# Adsorbate contrast in the scanning tunnelling microscope: problems with solutions

**Conventions for all problems.** Electrons are independent, the temperature is zero, and both spins have the same parameters. The orthonormal orbitals are $|s\rangle$ (surface site), $|a\rangle$ (adsorbate) and $|t\rangle$ (tip apex). The site $s$ may be a normalised combination of orbitals of several surface atoms. The real matrix elements of the Hamiltonian are

$$\langle a|H|s\rangle=V,\qquad \langle t|H|s\rangle=t_d,\qquad \langle t|H|a\rangle=t_a ,$$

and the tip couples to no other orbital of the sample. The adsorbate level is $e_a$, and $\omega=E-e_a$. The retarded Green function of the sample is $\mathcal G(E)=(E+i0-H)^{-1}$, with the tip decoupled. For the substrate without adsorbate, its element on the site is

$$g(E)=\langle s|(E+i0-H_0)^{-1}|s\rangle=g'(E)-i\pi\rho_s(E),$$

where $\rho_s>0$ is the local density of states per spin. The letter $G$ without script denotes a conductance. "Clean" means the same tip position and the same $t_d$, with the adsorbate removed.

## Problem 1. Green function of site and adsorbate

Express $\mathcal G_{aa}$, $\mathcal G_{as}$ and $\mathcal G_{ss}$ by $g$, $V$ and $\omega$, for $V\neq0$.

**Solution.** The coupling $W=V(|a\rangle\langle s|+|s\rangle\langle a|)$ is treated by the Dyson equation $\mathcal G=\mathcal G_0+\mathcal G_0W\mathcal G$. Without coupling, $\mathcal G_0$ has the elements $g$ on the site and $1/\omega$ on the adsorbate, and no element between them. Two pairs of equations follow:

$$\mathcal G_{aa}=\frac1\omega+\frac V\omega\,\mathcal G_{sa},\qquad \mathcal G_{sa}=gV\,\mathcal G_{aa},$$

$$\mathcal G_{ss}=g+gV\,\mathcal G_{as},\qquad \mathcal G_{as}=\frac V\omega\,\mathcal G_{ss}.$$

Elimination within each pair gives, with $D=\omega-V^2g$,

$$\mathcal G_{aa}=\frac1D,\qquad \mathcal G_{as}=\mathcal G_{sa}=\frac{Vg}{D},\qquad \mathcal G_{ss}=\frac{\omega g}{D}.$$

Since $\rho_s>0$ and $V\neq0$, the imaginary part of $D$ is $\pi V^2\rho_s>0$. Hence $D$ does not vanish at real energy, and the infinitesimal $i0$ in $\omega$ can be dropped. The three results also hold at $\omega=0$.

## Problem 2. The density of states that the tip sees

The tip orbital couples to the unnormalised sample state $|T\rangle=t_d|s\rangle+t_a|a\rangle$. Calculate

$$A(E)=\sum_\nu|\langle T|\nu\rangle|^2\,\delta(E-E_\nu),$$

where $|\nu\rangle$ are the eigenstates of the sample. Show that the two channels add as amplitudes.

**Solution.** The spectral representation of $\mathcal G$ gives $A=-\pi^{-1}\,\mathrm{Im}\,\langle T|\mathcal G|T\rangle$. By Problem 1,

$$\langle T|\mathcal G|T\rangle=\frac{t_d^2\,\omega g+2t_dt_a\,Vg+t_a^2}{D}.$$

Each term is multiplied above and below by $D^*=\omega-V^2g^*$. The imaginary parts are

$$\mathrm{Im}\,\frac{\omega g}{D}=\frac{\omega^2\,\mathrm{Im}\,g}{|D|^2},\qquad
\mathrm{Im}\,\frac{Vg}{D}=\frac{V\omega\,\mathrm{Im}\,g}{|D|^2},\qquad
\mathrm{Im}\,\frac1D=\frac{V^2\,\mathrm{Im}\,g}{|D|^2}.$$

In the first two, the product $V^2gg^*$ is real and drops out. With $\mathrm{Im}\,g=-\pi\rho_s$ the sum is a complete square:

$$A(E)=\rho_s(E)\,\frac{(\omega t_d+Vt_a)^2}{|\omega-V^2g(E)|^2}.$$

The square has a direct origin. Projecting the eigenvalue equation on $\langle a|$ gives $(E_\nu-e_a)\langle a|\nu\rangle=V\langle s|\nu\rangle$. For $\omega\neq0$, every eigenstate at energy $E$ therefore has the same real amplitude ratio $V/\omega$ between adsorbate and site. Its overlap with $|T\rangle$ is

$$\langle T|\nu\rangle=\langle s|\nu\rangle\left(t_d+\frac{V}{\omega}\,t_a\right).$$

The first term is the direct channel and the second the channel through the adsorbate. They are added before squaring, so they interfere.

The relative sign does not depend on the phases chosen for the orbitals. Reversing $|a\rangle$ changes the signs of $V$ and $t_a$, reversing $|s\rangle$ those of $V$ and $t_d$, and reversing $|t\rangle$ those of $t_a$ and $t_d$. The product $Vt_a/t_d$ is unchanged each time.

## Problem 3. Conductance ratio

Find the conductance $G$ for small bias $U$ to lowest order in the tip hoppings, and from it $G/G_{\rm clean}$ for $t_d\neq0$. The local density of states per spin on the tip orbital is $\rho_t$.

**Solution.** The matrix element between a tip state $|\mu\rangle$ and a sample state $|\nu\rangle$ is $\langle\nu|T\rangle\langle t|\mu\rangle$. At zero temperature, electrons pass from filled to empty states in an energy window of width $eU$. Fermi's golden rule, summed over both sets of states and over two spins, gives for $U\to0$

$$I=2e\,\frac{2\pi}{\hbar}\,(eU)\,\rho_t(E_F)\,A(E_F),$$

$$G=\frac{4\pi e^2}{\hbar}\,\rho_tA=\frac{2e^2}{h}\,4\pi^2\rho_tA .$$

On the clean surface $A$ is $t_d^2\rho_s$. The factors $\rho_t$ and $\rho_s$ cancel in the ratio, which leaves

$$\boxed{\;F\equiv\frac{G}{G_{\rm clean}}=\frac{\left(E_F-e_a+V\,t_a/t_d\right)^2}{\left|E_F-e_a-V^2g(E_F)\right|^2}\;}$$

The numerator contains the interference of the two channels. The denominator contains the shift and broadening of the adsorbate level by the substrate.

## Problem 4. When does the adsorbate raise the conductance?

Let $\tau=t_a/t_d$, $\Lambda=V^2g'(E_F)$ and $\Gamma=\pi V^2\rho_s(E_F)$. Bring $F$ into a form with two dimensionless parameters. Find its range and the condition for $F>1$.

**Solution.** From here on, $\omega=E_F-e_a$. The denominator is $|D|^2=(\omega-\Lambda)^2+\Gamma^2$. With

$$\xi=\frac{\omega-\Lambda}{\Gamma},\qquad q=\frac{\Lambda+V\tau}{\Gamma},$$

the numerator is $\Gamma^2(\xi+q)^2$, and the ratio takes the Fano form

$$F=\frac{(\xi+q)^2}{\xi^2+1}.$$

Its derivative at fixed $q$ is

$$\frac{dF}{d\xi}=\frac{2(\xi+q)(1-q\xi)}{(\xi^2+1)^2}.$$

For $q\neq0$ there are two stationary points. At $\xi=-q$ the channels cancel and $F=0$. At $\xi=1/q$ the ratio has its maximum, $F=1+q^2$. For $|\xi|\to\infty$ it tends to 1. Subtracting 1 gives

$$F-1=\frac{q^2+2q\xi-1}{\xi^2+1},$$

so the adsorbate raises the conductance if and only if $q(q+2\xi)>1$. For $q=0$ the condition fails at every $\xi$, and the conductance is lowered.

## Problem 5. Apparent height

The microscope keeps current and bias constant. Both tip hoppings vary with tip height $z$ as $e^{-\kappa z}$, while $\rho_t$, $g$, $e_a$ and $V$ do not depend on $z$. Find the apparent height $\Delta z$ of the adsorbate. Give $\kappa$ for a flat barrier of height $\phi$ above $E_F$ and an electron without lateral momentum.

**Solution.** The ratio $\tau=t_a/t_d$ does not depend on $z$, hence neither does $F$. Both conductances are quadratic in the hoppings and vary as $e^{-2\kappa z}$. If the tip is at $z_0$ over the clean surface and at $z_0+\Delta z$ over the adsorbate, equal currents require

$$F\,e^{-2\kappa(z_0+\Delta z)}=e^{-2\kappa z_0}.$$

For $F>0$ this gives

$$\boxed{\;\Delta z=\frac{1}{2\kappa}\ln\frac{G}{G_{\rm clean}}\;}\qquad\text{with}\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar}.$$

The conductances in the logarithm are taken at equal tip height. The adsorbate is a protrusion for $F>1$ and a depression for $0<F<1$. By Problem 4 both cases occur. The sign of $\Delta z$ is thus set by the electronic amplitudes, although the atom lies on top of the surface.

## Problem 6. A model substrate

The substrate is modelled by a semi-infinite chain with site energy $e_s$ and nearest-neighbour hopping $\beta>0$. The site $s$ is its end. Find $g(E_F)$ for $x=E_F-e_s$ inside the band, $|x|<2\beta$. Then decide when the adsorbate is a depression if the tip does not couple to it, $t_a=0$.

**Solution.** Removing the end site leaves an identical chain, whose end acts on the removed site through the self-energy $\beta^2g$. Therefore

$$g=\frac{1}{x-\beta^2g},\qquad\text{or}\qquad \beta^2g^2-xg+1=0 .$$

The retarded solution has a negative imaginary part:

$$g=\frac{x-i\sqrt{4\beta^2-x^2}}{2\beta^2},\qquad |g|^2=\frac1{\beta^2}.$$

It follows that

$$\Lambda=\frac{V^2x}{2\beta^2},\qquad \Gamma=\frac{V^2\sqrt{4\beta^2-x^2}}{2\beta^2},$$

$$|D|^2=\omega^2-2\omega\Lambda+V^4|g|^2=\omega^2+\frac{V^2(V^2-\omega x)}{\beta^2}.$$

With $t_a=0$ the ratio is $F=\omega^2/|D|^2$. For $\omega\neq0$ the adsorbate is then a depression if and only if $V^2>\omega x$. In that case the bond to the adsorbate removes density of states at $E_F$ from the site.

## Problem 7. Sulfur on Ni(100) imaged as a protrusion

A sulfur atom on Ni(100) is imaged as a protrusion of $\Delta z=$ 0.4 Å, a reading posed for this exercise. One sulfur orbital is kept, and the nickel surface is represented by the chain of Problem 6. The assumed model parameters are $\omega=E_F-e_a=$ 3 eV, $V=$ 2 eV, $\beta=$ 2 eV and $x=$ 0.5 eV. The barrier height is set equal to the compiled work function of polycrystalline nickel, $\phi=$ 5.02 eV (Tran 2019).

(a) Calculate $\kappa$ and $|D|$.
(b) For which hopping ratios $\tau=t_a/t_d$ is the atom a protrusion?
(c) Which ratios reproduce the reading?
(d) For the positive ratio, separate the direct, through-adsorbate and interference parts of $F$.
(e) What would the image show if this ratio had the opposite sign?

**Solution.**

**(a)** Problem 5 gives $\kappa=$ 1.15 Å$^{-1}$. Problem 6 gives $\Lambda=$ 0.250 eV and $\Gamma=$ 1.98 eV, hence $|D|=$ 3.39 eV.

**(b)** A protrusion requires $|\omega+V\tau|>|D|$. Since $V>0$, this means

$$\tau>\frac{|D|-\omega}{V}\qquad\text{or}\qquad \tau<-\frac{|D|+\omega}{V}.$$

The limits are 0.196 and −3.20. Between them the atom is a depression. The value $\tau=0$ lies in this interval, so the direct channel alone cannot explain the protrusion in this model. It would give $F=$ 0.783 and $\Delta z=$ −0.107 Å.

**(c)** The reading corresponds to $F=e^{2\kappa\Delta z}=$ 2.51. Solving the boxed ratio of Problem 3 for $\tau$ gives

$$\tau_\pm=\frac{\pm\sqrt F\,|D|-\omega}{V},$$

with the values $\tau_+=$ 1.18 and $\tau_-=$ −4.18. For $\tau_+$ the two amplitudes $\omega$ and $V\tau$ have the same sign, and the interference is constructive. For $\tau_-$ they have opposite signs, but the through-adsorbate amplitude is so much larger that the conductance still rises. The height alone does not distinguish the two cases.

The solution for $\tau$ in part (c) is shown graphically by plotting $F$ against $\tau$, with $\omega=$ 3 eV, $V=$ 2 eV, $\beta=$ 2 eV and $x=$ 0.5 eV held fixed. The curve meets the level of the reading, $F=$ 2.51, twice, at $\tau_-=$ −4.18 on the left and at $\tau_+=$ 1.18 on the right. Between its two crossings with $F=1$ lies the depression interval of part (b), in which $F$ falls to zero where the two channels cancel, at $\tau=-\omega/V=$ −1.50.

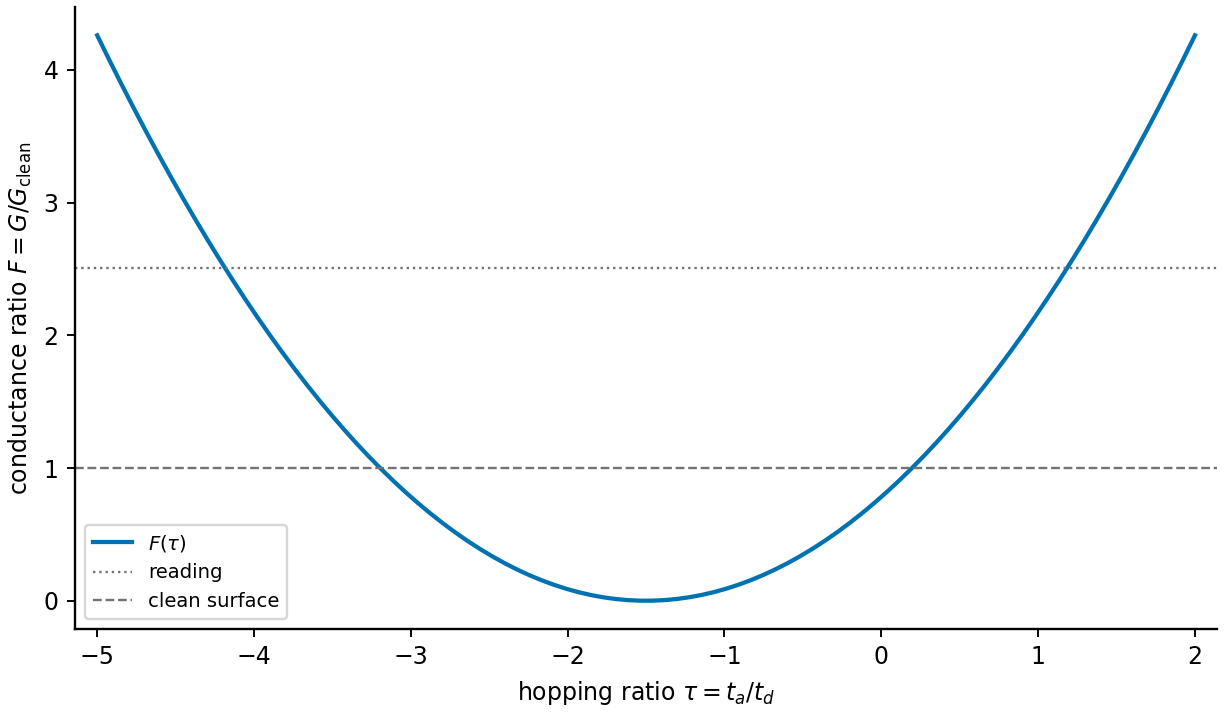

**(d)** Expanding the square for $\tau_+$ gives three parts:

| Part of $F$ | Expression | Value |
|---|---|---|
| direct | $\omega^2/\lvert D\rvert^2$ | 0.783 |
| through adsorbate | $V^2\tau_+^2/\lvert D\rvert^2$ | 0.487 |
| interference | $2\omega V\tau_+/\lvert D\rvert^2$ | 1.24 |
| sum | $F$ | 2.51 |

The interference part is the largest of the three. Without it, the first two parts would give an apparent height of 0.104 Å instead of 0.4 Å.

**(e)** With $\tau=-\tau_+$ the first two parts stay the same and the interference part changes sign. The ratio becomes

$$F=\frac{(\omega-V\tau_+)^2}{|D|^2},$$

which is 0.0348, and the apparent height is $\Delta z=$ −1.46 Å. The same level, bond and barrier now produce a depression.

In this model, the sulfur atom with $\tau=\tau_+$ is imaged as a protrusion because the path through it adds in phase to the direct path into the nickel surface.